Suppose a molecular dynamics run must remove 99 % of a temperature error within 1 ps and lose no more than 5 % of the diffusion coefficient. The solid line in Fig. 1c sets the slowest acceptable control rate, just below 0.005 fs⁻¹. Directly above, at the same rate in Fig. 1a, the Andersen curve is already well over the 5 % line, while both rescaling curves are under it. Slowing the Andersen thermostat until its curve meets that line stretches the temperature correction to more than 4 ps, so in this model no Andersen rate meets both demands. Rescaling does, because its common factor changes speeds but keeps directions of motion, whereas an Andersen collision erases a particle's direction. For $N_f = 6$ the usable window closes where the salmon curve crosses 5 %; for $N_f = 93$ it has no upper end. Figure 1b gives the system size for other tolerances: since the largest loss is about $1/(2N_f)$, a 1 % limit is safe at any rate once $N_f$ reaches about 50.

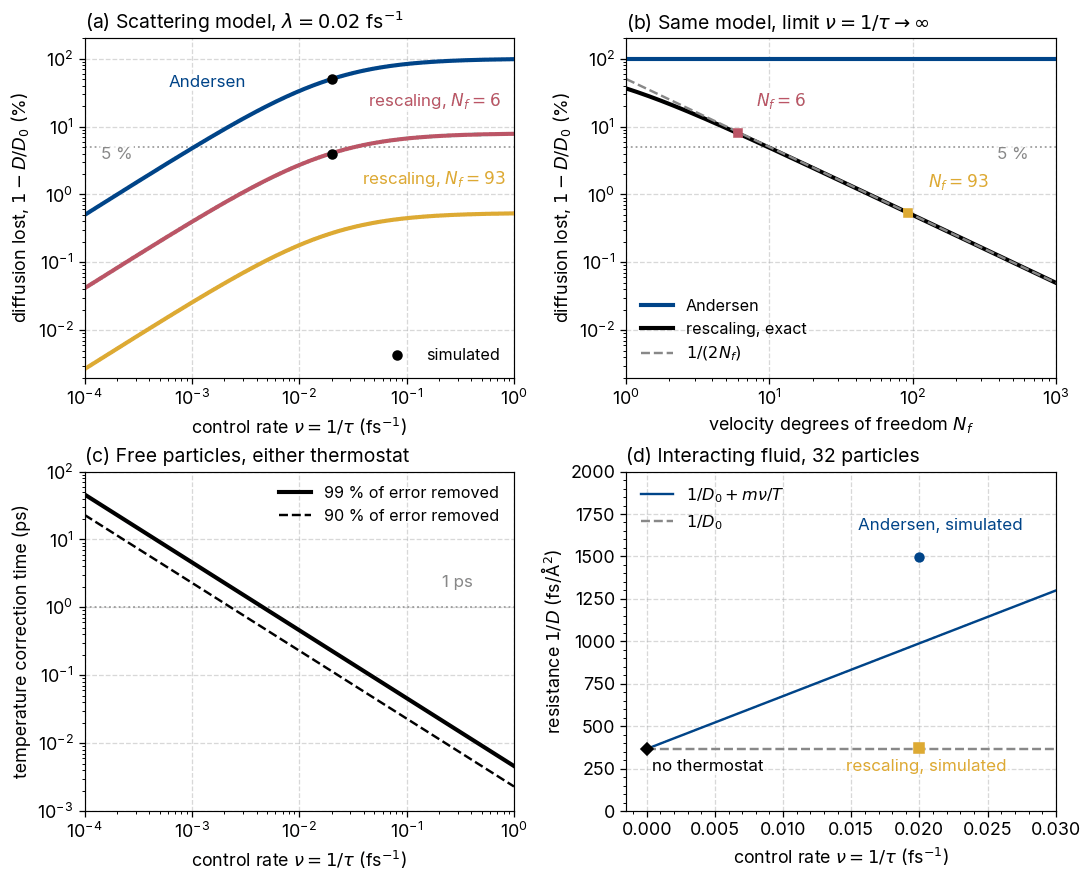

**Figure 1. Diffusion lost and temperature control gained with two thermostats.** Andersen collisions redraw single-particle velocities at rate $\nu$; global rescaling multiplies all velocities by a common random factor, with relaxation time $\tau = 1/\nu$. $D$ and $D_0$ are the diffusion coefficients with and without a thermostat; $N_f$ is the number of velocity degrees of freedom. (a) Analytical loss for particles scattered elastically at rate $\lambda$; black points are two-particle simulations ($N_f = 6$). (b) Fast-control limit. (c) Time to correct the mean kinetic temperature of free particles. (d) Simulated model fluid of 32 softly repelling particles (mass $m$ = 30 u, temperature $T$ = 0.10 eV in energy units, $N_f = 93$). The blue line adds the thermostat's free-particle resistance to $1/D_0$.

The interacting fluid strengthens the case against Andersen control (Fig. 1d). At 0.02 fs⁻¹ the thermostat raises the resistance $1/D$ by about 1130 fs/Å², against the 620 fs/Å² expected from the blue line. The effect is thus some 1.8 times the simple estimate, and an Andersen rate chosen from Fig. 1a would be too optimistic here. The rescaling result lies almost on the unthermostatted level: the two values of $D$ differ by about 2 %, within the reference's standard error of about 4 %. This agrees with the small loss predicted, but is too coarse to certify the 5 % limit by itself. For a fluid of this kind we therefore choose global rescaling with $\tau$ = 50 fs, the setting tested, for which the free-particle estimate gives 99 % temperature correction in 0.23 ps. Where a tighter guarantee on $D$ is needed, constant-energy trajectories started from canonical snapshots avoid the thermostat's influence altogether.